# Appendix. The quantum single-coordinate rate of radiationless decay

## A.1 Premises and conventions

A luminescent centre has an excited electronic state $e$ and a ground electronic state $g$. The quantity sought is the rate $k_{\mathrm{nr}}$ of the radiationless transition $e\to g$ at temperature $T$. The derivation rests on five premises.

1. **One harmonic coordinate.** Both states couple to one vibration, with the same angular frequency $\omega$ in each. In terms of a dimensionless coordinate $q$ measured from the minimum of $e$, the potential energies are
$$U_e=E_0+\tfrac12\hbar\omega q^2,\qquad U_g=\tfrac12\hbar\omega\left(q-\sqrt{2S}\right)^2. \tag{A1}$$
Here $E_0$ is the zero-phonon energy and $S>0$ is the Huang–Rhys factor.

2. **Integer gap.** The zero-phonon energy is a whole number of quanta, $E_0=p\hbar\omega$, with $p>S$.

3. **Constant weak coupling.** The two electronic states are connected by a matrix element $V$ that does not depend on $q$ (Condon approximation). It is treated in lowest order, by Fermi's golden rule.

4. **Broadened final levels.** The other lattice modes spread each vibrational level of $g$ into a continuum with normalised spectral density $\rho(\varepsilon)$, where $\varepsilon$ is measured from that level. The function $\rho$ is the same for all levels and vanishes for $|\varepsilon|\ge\hbar\omega$. Its width is large compared with $\hbar$ times the decay rates, as the golden rule requires.

5. **Thermal equilibrium.** Vibrational relaxation within $e$ is fast compared with the decay, so that its levels keep Boltzmann populations. The parameters $\omega$, $S$, $p$, $V$ and $\rho$ do not depend on temperature.

Temperature enters through the abbreviations

$$\theta=\frac{\hbar\omega}{k_BT},\qquad r=e^{-\theta},\qquad n=\frac{r}{1-r}=\frac{1}{e^{\theta}-1}. \tag{A2}$$

Level $m$ of $e$ has the population $P_m=(1-r)r^m$, and $n$ is the mean value of $m$.

## A.2 The golden-rule rate

Introduce ladder operators with $[a,a^\dagger]=1$ and $q=(a+a^\dagger)/\sqrt2$. After the common zero-point energy is dropped, the vibrational Hamiltonians belonging to (A1) are

$$H_e=E_0+\hbar\omega\,a^\dagger a,\qquad H_g=\hbar\omega\,(a^\dagger-\sqrt S)(a-\sqrt S).$$

The displacement operator $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$ is unitary and obeys $D(\alpha)\,a\,D^\dagger(\alpha)=a-\alpha$. With the shorthand $D=D(\sqrt S)$ it follows that $H_g=\hbar\omega\,D\,a^\dagger a\,D^\dagger$. If $|m\rangle$ denotes the number states, which are the vibrational states of $e$, the vibrational states of $g$ are therefore $D|l\rangle$, with energies $l\hbar\omega$. The Franck–Condon factors are

$$F_{l,m}=\left|\langle l|D^\dagger|m\rangle\right|^2 .$$

By premises 3 and 4, level $m$ of $e$ decays at the rate

$$k_m=\frac{2\pi}{\hbar}|V|^2\sum_{l}F_{l,m}\;\rho\big((p+m-l)\hbar\omega\big).$$

The argument of $\rho$ is a whole multiple of $\hbar\omega$, so every term vanishes except the resonant one, $l=m+p$. Averaging over the populations of premise 5 gives

$$k_{\mathrm{nr}}=N\,W_p,\qquad N=\frac{2\pi}{\hbar}|V|^2\rho(0),\qquad W_p=\sum_{m=0}^\infty P_m\,F_{m+p,m}. \tag{A3}$$

The electronic factor $N$ has the dimension of a rate and is independent of temperature. The dimensionless weight $W_p$ carries the whole temperature dependence.

## A.3 The generating function

Extend the definition of $W_j$ in (A3) to all integers $j$, with $F_{l,m}=0$ for $l<0$, and form the Fourier series

$$G(t)=\sum_{j=-\infty}^{\infty}W_j\,e^{ijt}=\sum_{m,l}P_m\,\langle m|D|l\rangle\,e^{ilt}\,\langle l|D^\dagger|m\rangle\,e^{-imt}.$$

The sum over $l$ is the spectral representation of $e^{ita^\dagger a}$. With angle brackets for the average over $P_m$,

$$G(t)=\left\langle D\;e^{ita^\dagger a}\,D^\dagger\,e^{-ita^\dagger a}\right\rangle .$$

Conjugation with $e^{ita^\dagger a}$ multiplies $a^\dagger$ by $e^{it}$ and $a$ by $e^{-it}$. It thus turns $D^\dagger=D(-\sqrt S)$ into $D(-\sqrt S\,e^{it})$. The commutator of the exponents of two displacement operators is a number, so the Baker–Campbell–Hausdorff formula gives $D(\alpha)D(\beta)=e^{i\,\mathrm{Im}(\alpha\beta^*)}D(\alpha+\beta)$. For $\alpha=\sqrt S$ and $\beta=-\sqrt S\,e^{it}$ this yields

$$G(t)=e^{iS\sin t}\,\langle D(\gamma)\rangle,\qquad \gamma=\sqrt S\,(1-e^{it}),\qquad |\gamma|^2=2S(1-\cos t). \tag{A4}$$

To evaluate the average, write the operator in normal order, $D(\gamma)=e^{-|\gamma|^2/2}e^{\gamma a^\dagger}e^{-\gamma^*a}$. A diagonal matrix element picks out the terms with equal powers of $a^\dagger$ and $a$, and $\langle m|a^{\dagger\nu}a^\nu|m\rangle=m!/(m-\nu)!$. Hence

$$\langle m|D(\gamma)|m\rangle=e^{-|\gamma|^2/2}\sum_{\nu=0}^{m}\binom m\nu\frac{(-|\gamma|^2)^\nu}{\nu!}.$$

Differentiating the geometric series $\nu$ times gives

$$\sum_{m}P_m\binom m\nu=\frac{r^\nu}{(1-r)^\nu}=n^\nu .$$

The double sum over $m$ and $\nu$ converges absolutely, so its order may be exchanged, and

$$\langle D(\gamma)\rangle=e^{-|\gamma|^2/2}\sum_{\nu=0}^\infty\frac{(-n|\gamma|^2)^\nu}{\nu!}=e^{-(n+1/2)|\gamma|^2}.$$

Inserting this in (A4) and writing the sine and cosine as exponentials leads to

$$G(t)=\exp\!\left[-S(2n+1)+S(n+1)\,e^{it}+Sn\,e^{-it}\right]. \tag{A5}$$

Since $G(0)=1$, the non-negative weights $W_j$ add up to one, and $k_{\mathrm{nr}}$ cannot exceed $N$.

## A.4 The closed form

Expand the two time-dependent exponentials of (A5) in power series. The factor $e^{ipt}$ arises when the power $p+\nu$ of $e^{it}$ meets the power $\nu$ of $e^{-it}$, so that

$$W_p=e^{-S(2n+1)}\sum_{\nu=0}^\infty\frac{[S(n+1)]^{p+\nu}\,[Sn]^{\nu}}{(p+\nu)!\;\nu!}. \tag{A6}$$

The modified Bessel function of the first kind has the series

$$I_p(z)=\sum_{\nu=0}^\infty\frac{(z/2)^{p+2\nu}}{(p+\nu)!\;\nu!}.$$

With $z=2S\sqrt{n(n+1)}$, the numerator in (A6) equals $[(n+1)/n]^{p/2}(z/2)^{p+2\nu}$. The first factor does not depend on $\nu$ and can be taken out of the sum. The result is the Struck–Fonger rate,

$$\boxed{\,k_{\mathrm{nr}}=N\,W_p,\qquad W_p=e^{-S(2n+1)}\left(\frac{n+1}{n}\right)^{p/2}I_p\!\left(2S\sqrt{n(n+1)}\right)\,} \tag{A7}$$

It holds at every $T>0$ under premises 1 to 5.

## A.5 Low temperature

As $T\to0$, $n$ vanishes and the term $\nu=0$ of (A6) is left:

$$W_p^{(0)}=e^{-S}\,\frac{S^p}{p!}. \tag{A8}$$

The rate therefore tends to the finite value $NW_p^{(0)}$, which is the decay rate of the level $m=0$. Widening the gap by one quantum multiplies this rate by $S/(p+1)$, a factor smaller than one.

The first thermal correction comes from the terms $\nu=0$ and $\nu=1$ of (A6):

$$\frac{W_p}{W_p^{(0)}}=e^{-2Sn}(1+n)^p\left[1+\frac{S^2n(n+1)}{p+1}+O(n^2)\right].$$

Because $n=r+O(r^2)$, the three factors contribute $-2S$, $p$ and $S^2/(p+1)$ to the coefficient of $r$. Their sum equals $(p+1-S)^2/(p+1)-1$, and so, for $r\to0$ at fixed $p$ and $S$,

$$W_p=e^{-S}\frac{S^p}{p!}\left[1+C\,e^{-\hbar\omega/k_BT}+O(r^2)\right],\qquad C=\frac{(p+1-S)^2}{p+1}-1. \tag{A9}$$

The two parts of $C$ are identified by expanding (A3) directly, which gives $W_p=F_{p,0}+r\,(F_{p+1,1}-F_{p,0})+O(r^2)$. The first part is $F_{p+1,1}/F_{p,0}$, the ratio of the decay rates of the levels $m=1$ and $m=0$. The term $-1$ accounts for the population that has left $m=0$. For $C\neq0$ the thermal correction thus sets in with the Boltzmann factor of one vibrational quantum.

## A.6 The apparent activation energy

Define the apparent activation energy as the local slope of the Arrhenius plot,

$$E_a=-\frac{d\ln k_{\mathrm{nr}}}{d(1/k_BT)}=-\hbar\omega\,\frac{d\ln W_p}{d\theta}.$$

From $P_m=(1-e^{-\theta})e^{-m\theta}$ one has $dP_m/d\theta=(n-m)P_m$. Differentiating (A3) then gives

$$E_a=\hbar\omega\,(\bar m-n),\qquad \bar m=\frac{1}{W_p}\sum_m m\,P_mF_{m+p,m}. \tag{A10}$$

Hence $E_a$ is the mean vibrational energy of the centres that decay, less the mean vibrational energy of all excited centres.

A closed expression follows from (A7). Since $(n+1)/n=e^\theta$,

$$\ln W_p=-S(2n+1)+\tfrac12p\theta+\ln I_p(z). \tag{A11}$$

The derivatives needed are $dn/d\theta=-n(n+1)$, $dz/d\theta=-(n+\tfrac12)z$ and $zI_p'=pI_p+zI_{p+1}$. With $R_p=I_{p+1}(z)/I_p(z)$ they give

$$\frac{E_a}{\hbar\omega}=pn-2Sn(n+1)+\left(n+\tfrac12\right)zR_p. \tag{A12}$$

At low temperature, differentiation of (A9) yields $E_a=C\hbar\omega\,r+O(r^2)$, so the apparent activation energy vanishes as $T\to0$.

## A.7 Comparison with the Mott barrier

The parabolas (A1) cross where $p=S-q\sqrt{2S}$, that is, at $q_c=(S-p)/\sqrt{2S}$. The height of the crossing above the minimum of $e$ is the Mott barrier,

$$E_b=\tfrac12\hbar\omega\,q_c^2=\frac{(p-S)^2}{4S}\,\hbar\omega . \tag{A13}$$

Mott's law, a rate proportional to $e^{-E_b/k_BT}$ with a constant prefactor, would give $E_a=E_b$ at every temperature.

### Bounds at every temperature

The Bessel recurrence $I_{p-1}-I_{p+1}=(2p/z)I_p$ can be written $1/R_{p-1}-R_p=2p/z$. The Turán inequality $I_p^2>I_{p-1}I_{p+1}$, valid for $z>0$ and $p\ge1$, states that $R_p<R_{p-1}$. Applying both relations at the orders $p$ and $p+1$ gives

$$\frac{2p}{z}<\frac1{R_p}-R_p<\frac{2(p+1)}{z}.$$

The middle expression decreases as $R_p$ grows, so solving the two quadratic inequalities yields

$$\sqrt{(p+1)^2+z^2}-(p+1)<zR_p<\sqrt{p^2+z^2}-p. \tag{A14}$$

The two bounds differ by less than one, because the square root on the left is the larger of the two.

Now set $\lambda=p/S$ and $s=\sinh^2(\theta/2)$. Then $n(n+1)=1/(4s)$, $2n+1=\sqrt{(1+s)/s}$ and $z=S/\sqrt s$. Replacing $zR_p$ by its upper bound turns the right side of (A12) into

$$\frac{S}{2s}\left[\sqrt{(1+s)(1+\lambda^2s)}-(1+\lambda s)\right].$$

The squares of the two terms in the bracket differ by $s(\lambda-1)^2$, and $E_b=\hbar\omega S(\lambda-1)^2/4$. Multiplying and dividing by the sum of the two terms therefore brings the expression to the form $fE_b/\hbar\omega$, with

$$f=\frac{2}{1+\lambda s+\sqrt{(1+s)(1+\lambda^2s)}}. \tag{A15}$$

Together with the width of the interval (A14), this gives

$$fE_b-\left(n+\tfrac12\right)\hbar\omega<E_a<fE_b . \tag{A16}$$

The denominator of (A15) exceeds 2 and increases with $s$, so $f$ rises monotonically from 0 towards 1 as $T$ increases. The apparent activation energy is consequently below the Mott barrier at every temperature.

For $E_a$ to reach a fraction $\eta<1$ of the barrier, (A16) requires $f>\eta$. Isolating the square root in (A15) and squaring converts this into the necessary condition

$$\sinh^2\frac{\hbar\omega}{2k_BT}<\frac{4(1-\eta)}{\eta\,[\eta(\lambda-1)^2+4\lambda]}. \tag{A17}$$

A sufficient condition follows from the lower bound in (A16). The inequality of the arithmetic and geometric means, applied to the square root, gives $f\ge[1+(1+\lambda)^2s/4]^{-1}$. For small $\theta$ one has $s\simeq\theta^2/4$ and $(n+\tfrac12)\hbar\omega\simeq k_BT$. The ratio $E_a/E_b$ is therefore close to one in the window

$$k_BT^*\ll k_BT\ll E_b,\qquad k_BT^*=\frac{p+S}{4S}\,\hbar\omega . \tag{A18}$$

The lower scale $k_BT^*$ exceeds $\hbar\omega$ when $p>3S$, and it grows with the gap.

### The high-temperature limit

Let $\theta\to0$ at fixed $p$ and $S$, so that $z=S/\sinh(\theta/2)$ grows without bound. Hankel's expansion reads

$$\ln I_p(z)=z-\tfrac12\ln(2\pi z)-\frac{4p^2-1}{8z}+O(z^{-2}).$$

In (A11) the two large terms combine to $z-S\coth(\theta/2)=-S\tanh(\theta/4)$. With $1/z=\theta/(2S)+O(\theta^3)$, the terms linear in $\theta$ add up to

$$-\theta\left[\frac S4-\frac p2+\frac{4p^2-1}{16S}\right]=-\theta\left[\frac{(p-S)^2}{4S}-\frac1{16S}\right].$$

The weight then takes the activated form

$$W_p=\sqrt{\frac{\hbar\omega}{4\pi Sk_BT}}\;\exp\!\left[-\frac{E_b-\hbar\omega/(16S)}{k_BT}+O(\theta^2)\right]. \tag{A19}$$

Hankel's expansion holds in a sector of the complex plane around the positive axis and may be differentiated term by term, which gives

$$E_a=E_b-\frac{\hbar\omega}{16S}-\frac{k_BT}{2}+O(\theta). \tag{A20}$$

The term $-k_BT/2$ comes from the prefactor in (A19). It carries $E_a$ away from the barrier again at the upper end of the window (A18).

## A.8 Numerical illustration

Consider a model of Cr³⁺ at a low-field site of an elpasolite fluoride. The state $e$ stands for $^4T_2$, taken as the lowest excited state, and $g$ stands for the ground state $^4A_2$. Each is treated as a single electronic level, and the doublet states are left out.

The assumed parameters are $\hbar\omega$ = 60 meV, $S$ = 5, $p$ = 30 and $N$ = 10¹³ s⁻¹, together with an assumed temperature-independent radiative rate $k_r$ = 2000 s⁻¹. All results below belong to this model. With emission and the transition (A7) as the two decay channels, and no thermal return from $g$ to $e$, the luminescence yield is $\Phi=k_r/(k_r+k_{\mathrm{nr}})$.

The zero-phonon energy is 1.80 eV, and (A13) gives a barrier of 1875 meV. The temperature $\hbar\omega/k_B$ is 696 K, and $T^*$ is 1218 K. By (A8), $W_p^{(0)}$ = 2.37 × 10⁻¹⁴, so the rate at zero temperature is 0.237 s⁻¹. The coefficient in (A9) is $C$ = 20.8. At 100 K the first-order formula gives $W_p/W_p^{(0)}$ = 1.0197, against 1.0199 from (A7).

The table follows from (A7), (A12) and (A15).

| $T$ (K) | $n$ | $k_{\mathrm{nr}}$ (s⁻¹) | $\Phi$ | $E_a$ (meV) | $fE_b$ (meV) |
|---|---|---|---|---|---|
| 100 | 9.47 × 10⁻⁴ | 0.241 | 0.9999 | 1.182 | 1.184 |
| 300 | 0.109 | 1.95 | 0.9990 | 130.6 | 130.9 |
| 500 | 0.331 | 65.0 | 0.9685 | 366.1 | 367.2 |
| 700 | 0.587 | 1460 | 0.5782 | 593.4 | 596.4 |
| 900 | 0.856 | 1.82 × 10⁴ | 0.0988 | 788.6 | 794.5 |

The apparent activation energy rises from row to row, so the Arrhenius plot is curved, and each value lies below its bound $fE_b$. By (A17), $E_a$ cannot reach nine tenths of the barrier at any temperature below 3570 K.

The yield falls to one half where $k_{\mathrm{nr}}=k_r$, which by (A7) occurs at $T_{1/2}$ = 723 K. There $k_BT/\hbar\omega$ = 1.04, so the thermal energy exceeds one quantum, while the temperature is still below $T^*$. The rate (A7) at this point is 1.9 × 10⁴ times the value given by the high-temperature form (A19) without its remainder. By (A10), the decaying centres start from the mean level $\bar m$ = 10.9, whereas the crossing lies 31.25 quanta above the minimum of $e$. The apparent activation energy at $T_{1/2}$ is 617 meV, about one third of the Mott barrier.

The plot below shows $E_a$ from (A12) against temperature for $\hbar\omega$ = 60 meV, $S$ = 5 and $p$ = 30, together with the bound $fE_b$ and the form (A20) without its remainder, over a range extended far enough to display the high-temperature limit of the model. Up to about $T^*$ the exact curve follows its bound closely, and $T_{1/2}$ lies on the steep rise, far below the barrier of 1875 meV. Well above $T^*$, $E_a$ passes through a maximum that is still below $E_b$ and then falls along (A20).

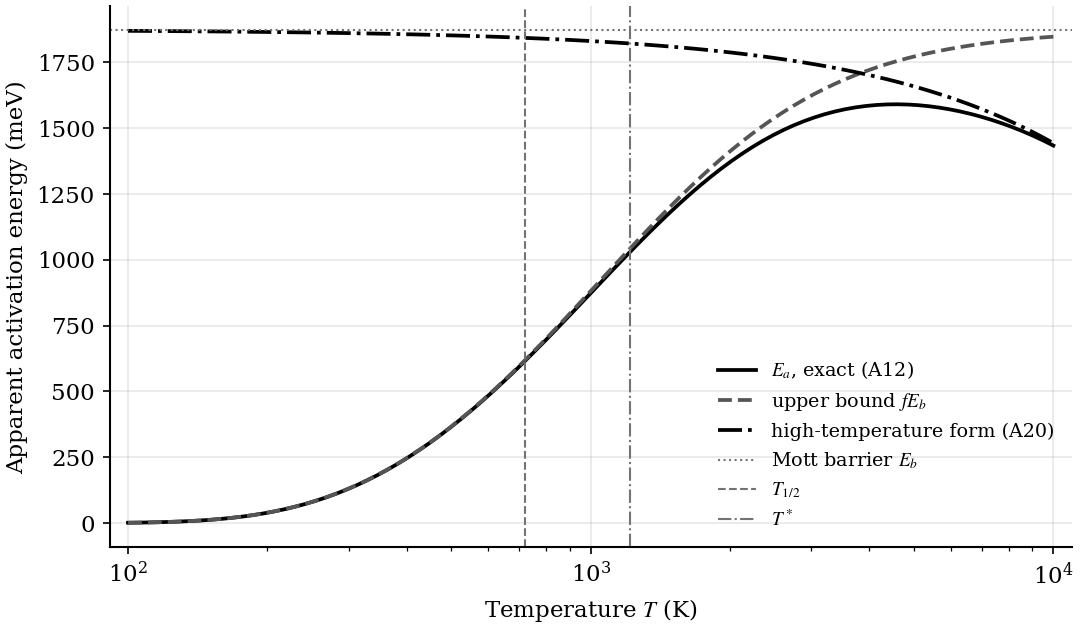

